\section*{Model and conventions}

I want the two zone-centre splittings of a wurtzite valence band in terms of a crystal-field energy $\Delta_{cr}$ and a spin--orbit energy $\Delta_{so}$, and then the reverse. I work at $\Gamma$, without strain, in the six states formed by three $p$-like orbitals and spin, and I drop coupling to all other bands. Energies are electron energies, counted upward. $\mathbf L$ is the dimensionless orbital operator with $L=1$, $\boldsymbol\sigma$ are the Pauli matrices, and $z$ lies along the $c$ axis. The Hamiltonian is
\begin{equation}
H=\Delta_1L_z^2+\Delta_2L_z\sigma_z+\Delta_3(L_x\sigma_x+L_y\sigma_y).
\label{eq:H}
\end{equation}
The quasi-cubic premise is
\begin{equation}
\Delta_1=\Delta_{cr},\qquad \Delta_2=\Delta_3=\Delta_{so}/3 ,
\label{eq:qc}
\end{equation}
and I take $\Delta_{cr}>0$ and $\Delta_{so}>0$. Without spin--orbit coupling, $p_z$ then lies $\Delta_{cr}$ below $p_x,p_y$.

I call the $\Gamma_9$ doublet A, the upper $\Gamma_7$ doublet B and the lower one C, with $E_{AB}=E_A-E_B$ and $E_{AC}=E_A-E_C$. The claim is
\begin{equation}
E_{AB},E_{AC}=\frac{\Delta_{so}+\Delta_{cr}}{2}\mp\frac12\sqrt{(\Delta_{so}+\Delta_{cr})^2-\frac83\Delta_{so}\Delta_{cr}} .
\label{eq:hop}
\end{equation}

\section*{Route 1: diagonalise in the orbital--spin basis}

I use the states $|m,s\rangle$ with $m=1,0,-1$ and $s=\uparrow,\downarrow$. $H$ conserves $m_j=m+s_z$, where $s_z=\pm\frac12$, and time reversal pairs $m_j$ with $-m_j$. So I need $m_j=\frac32$ and $m_j=\frac12$.

The state $|1,\uparrow\rangle$ is alone in its sector:
\begin{equation}
E_A=\Delta_1+\Delta_2 .
\end{equation}
For $m_j=\frac12$ I write $L_x\sigma_x+L_y\sigma_y=L_+\sigma_-+L_-\sigma_+$, with $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$. Since $L_+|0\rangle=\sqrt2\,|1\rangle$, the block in the order $|1,\downarrow\rangle,|0,\uparrow\rangle$ is
\begin{equation}
\begin{pmatrix}\Delta_1-\Delta_2&\sqrt2\,\Delta_3\\ \sqrt2\,\Delta_3&0\end{pmatrix},
\end{equation}
with eigenvalues
\begin{equation}
E_{B,C}=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\left(\frac{\Delta_1-\Delta_2}{2}\right)^2+2\Delta_3^2}.
\end{equation}
Subtracting from $E_A$ gives
\begin{equation}
E_{AB},E_{AC}=\frac{\Delta_1+3\Delta_2}{2}\mp\sqrt{\left(\frac{\Delta_1-\Delta_2}{2}\right)^2+2\Delta_3^2}.
\label{eq:general}
\end{equation}
Now I insert (\ref{eq:qc}). The first term becomes $(\Delta_{cr}+\Delta_{so})/2$. Four times the radicand becomes
\begin{equation}
\left(\Delta_{cr}-\frac{\Delta_{so}}3\right)^2+\frac89\Delta_{so}^2
=\Delta_{cr}^2-\frac23\Delta_{cr}\Delta_{so}+\Delta_{so}^2
=(\Delta_{so}+\Delta_{cr})^2-\frac83\Delta_{so}\Delta_{cr},
\end{equation}
which is (\ref{eq:hop}).

\section*{Route 2: put the crystal field on the spin--orbit levels}

Here I start from the levels $j=\frac32$ and $j=\frac12$, with $j=\frac32$ higher by $\Delta_{so}$, and I do not diagonalise a block. For $L=1$ the crystal field is $\Delta_{cr}L_z^2=\Delta_{cr}(1-P_z)$, where $P_z$ projects on the $p_z$ orbital. Apart from a common shift, it therefore pushes down the $p_z$ component.

The state $|j=\frac32,m_j=\frac32\rangle=|1,\uparrow\rangle$ has no $p_z$ component, so it stays at the shifted $j=\frac32$ level. That is level A. I measure depth below it by $x=E_A-E$. Before $-\Delta_{cr}P_z$ acts, the $j=\frac32$ and $j=\frac12$ levels sit at $x=0$ and $x=\Delta_{so}$.

In the sector $m_j=\frac12$, $P_z$ reduces to $|z\rangle\langle z|$ with $|z\rangle=|0,\uparrow\rangle$. The Clebsch--Gordan coefficients give its weights:
\begin{equation}
|\langle\tfrac32,\tfrac12|z\rangle|^2=\frac23,\qquad |\langle\tfrac12,\tfrac12|z\rangle|^2=\frac13 .
\end{equation}
Let an eigenstate have components $\psi_{3/2},\psi_{1/2}$ in the $j$ basis and overlap $a=\langle z|\psi\rangle$. The Schr\"odinger equation reads
\begin{equation}
x\,\psi_{3/2}=\Delta_{cr}\,a\,\langle\tfrac32,\tfrac12|z\rangle,\qquad
(x-\Delta_{so})\,\psi_{1/2}=\Delta_{cr}\,a\,\langle\tfrac12,\tfrac12|z\rangle .
\end{equation}
If $a$ vanished, one component alone could survive, and its overlap with $|z\rangle$ would make $a$ nonzero. Hence $a\ne0$, and $x$ equals neither $0$ nor $\Delta_{so}$. I solve for the components, rebuild $a$ from them and divide by $a$:
\begin{equation}
\frac1{\Delta_{cr}}=\frac{2}{3x}+\frac{1}{3(x-\Delta_{so})}.
\label{eq:sec}
\end{equation}
Clearing denominators gives
\begin{equation}
x^2-(\Delta_{so}+\Delta_{cr})\,x+\frac23\Delta_{so}\Delta_{cr}=0 ,
\label{eq:quad}
\end{equation}
whose roots are (\ref{eq:hop}).

Equation (\ref{eq:sec}) also locates the roots. Its right side is negative for $x<0$, falls from $+\infty$ through zero at $x=2\Delta_{so}/3$ on $(0,\Delta_{so})$, and falls from $+\infty$ to $0$ beyond $\Delta_{so}$. Therefore $0<E_{AB}<2\Delta_{so}/3$ and $E_{AC}>\Delta_{so}$. Since (\ref{eq:quad}) is symmetric in the two parameters, $E_{AB}<2\Delta_{cr}/3$ and $E_{AC}>\Delta_{cr}$ as well.

\section*{Limits}

Let $\Delta_{so}\to\infty$ at fixed $\Delta_{cr}$. The smaller root stays below $2\Delta_{cr}/3$, so the last term of (\ref{eq:sec}) vanishes there, and
\begin{equation}
E_{AB}\to\frac23\Delta_{cr}\quad(\Delta_{so}\gg\Delta_{cr}),\qquad
E_{AB}\to\frac23\Delta_{so}\quad(\Delta_{cr}\gg\Delta_{so}),
\end{equation}
the second limit following by the exchange symmetry.

\section*{Inversion}

The sum and product of the roots of (\ref{eq:quad}) are
\begin{equation}
\Delta_{so}+\Delta_{cr}=E_{AB}+E_{AC},\qquad
\Delta_{so}\Delta_{cr}=\frac32E_{AB}E_{AC}.
\end{equation}
The two parameters are therefore the pair
\begin{equation}
\Delta_\pm=\frac12\left[E_{AB}+E_{AC}\pm\sqrt{(E_{AB}+E_{AC})^2-6E_{AB}E_{AC}}\right].
\label{eq:inv}
\end{equation}
With $r=E_{AC}/E_{AB}>1$, real parameters require $r^2-4r+1\ge0$, that is $r\ge2+\sqrt3$, or about 3.73. Equality means $\Delta_{so}=\Delta_{cr}$.

For CdS I take as given $E_{AB}=16$~meV and $E_{AC}=78$~meV. Their ratio is 4.88, above the bound. Equation (\ref{eq:inv}) yields
\begin{equation}
\Delta_+=65.4\ \mathrm{meV},\qquad \Delta_-=28.6\ \mathrm{meV}.
\end{equation}
The splittings do not say which one is $\Delta_{so}$. If I add the premise $\Delta_{so}>\Delta_{cr}$, then $\Delta_{so}=\Delta_+$ and $\Delta_{cr}=\Delta_-$.

The curve of $E_{AB}/E_{AC}$ against the spin--orbit share $\Delta_{so}/(\Delta_{so}+\Delta_{cr})$ peaks at $\Delta_{so}=\Delta_{cr}$, where it reaches 0.268, the inverse of the bound on $r$. The CdS ratio, 0.205, lies below the peak and is met twice, at shares of 0.305 and 0.695, which are the two assignments of $\Delta_\pm$.

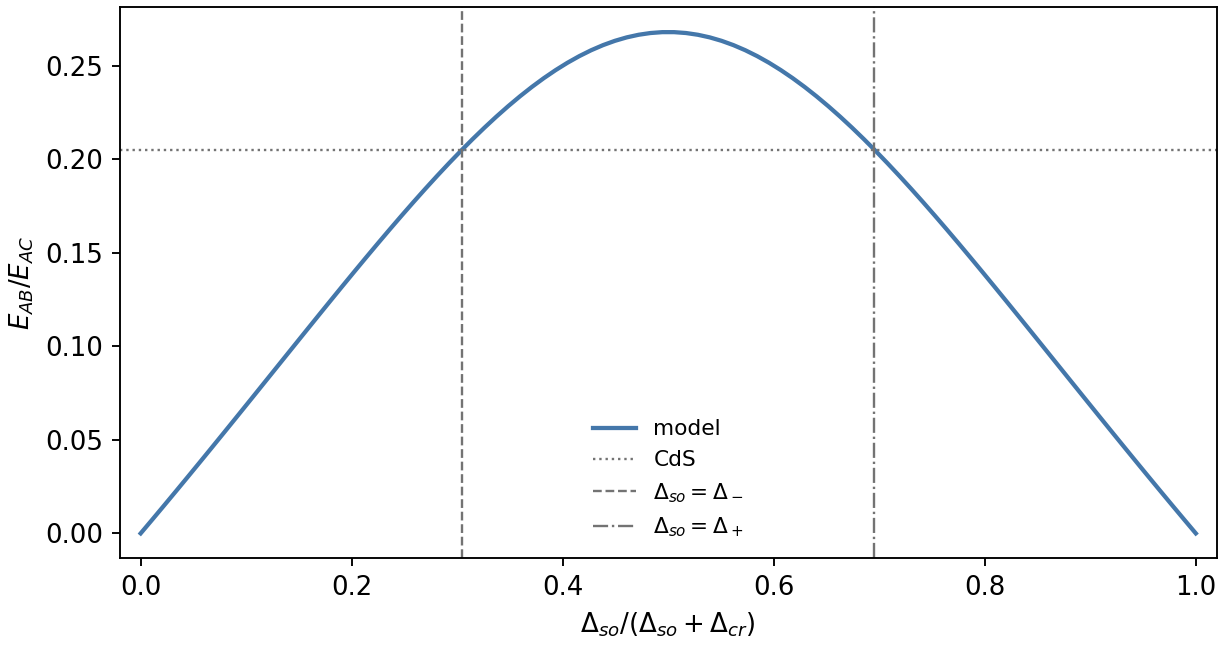

The wavefunctions can replace that premise. Let $w_B$ be the $p_z$ weight of B. By the Hellmann--Feynman theorem $\partial E_B/\partial\Delta_{cr}=1-w_B$, while $\partial E_A/\partial\Delta_{cr}=1$, so $w_B=\partial E_{AB}/\partial\Delta_{cr}$. Differentiating (\ref{eq:quad}) at fixed $\Delta_{so}$ gives
\begin{equation}
w_B=\frac{2\Delta_{so}/3-E_{AB}}{E_{AC}-E_{AB}} .
\end{equation}
This is 0.445 for $\Delta_{so}=\Delta_+$ and 0.0499 for $\Delta_{so}=\Delta_-$. For an $s$-like conduction edge, $p_z$ is the orbital that couples to light polarised along $c$. The B and C weights add to 1, so $w_B$ is B's share of the summed squared momentum matrix elements in that polarisation. Measuring this share would settle the assignment within the model.

I also want the effect of an error in $E_{AB}$. Differentiating the quadratic equation obeyed by $\Delta_\pm$ at fixed $E_{AC}$,
\begin{equation}
\frac{\partial\Delta_\pm}{\partial E_{AB}}=\frac{\Delta_\pm-\frac32E_{AC}}{2\Delta_\pm-E_{AB}-E_{AC}} .
\end{equation}
To first order, raising $E_{AB}$ by 1~meV lowers $\Delta_+$ by 1.41~meV and raises $\Delta_-$ by 2.41~meV.

\section*{What each route assumes}

Both routes assume the isolated six-state space at $\Gamma$, no strain, positive $\Delta_{cr}$ and $\Delta_{so}$, and the quasi-cubic premise.

\textbf{Route 1} assumes the operator form (\ref{eq:H}), conservation of $m_j$ and time-reversal pairing. The quasi-cubic premise enters at the last step, so (\ref{eq:general}) holds for independent $\Delta_1,\Delta_2,\Delta_3$, with its two signs giving the upper and lower $\Gamma_7$ levels.

\textbf{Route 2} assumes from its first line that spin--orbit coupling alone is rotationally invariant, so that its levels have definite $j$ and one spacing $\Delta_{so}$. It further assumes that the crystal field acts on the orbitals alone and distinguishes $p_z$ from $p_x,p_y$. The factor $\frac23$ in the product of the splittings is then the $j=\frac32$ weight of $|z\rangle$.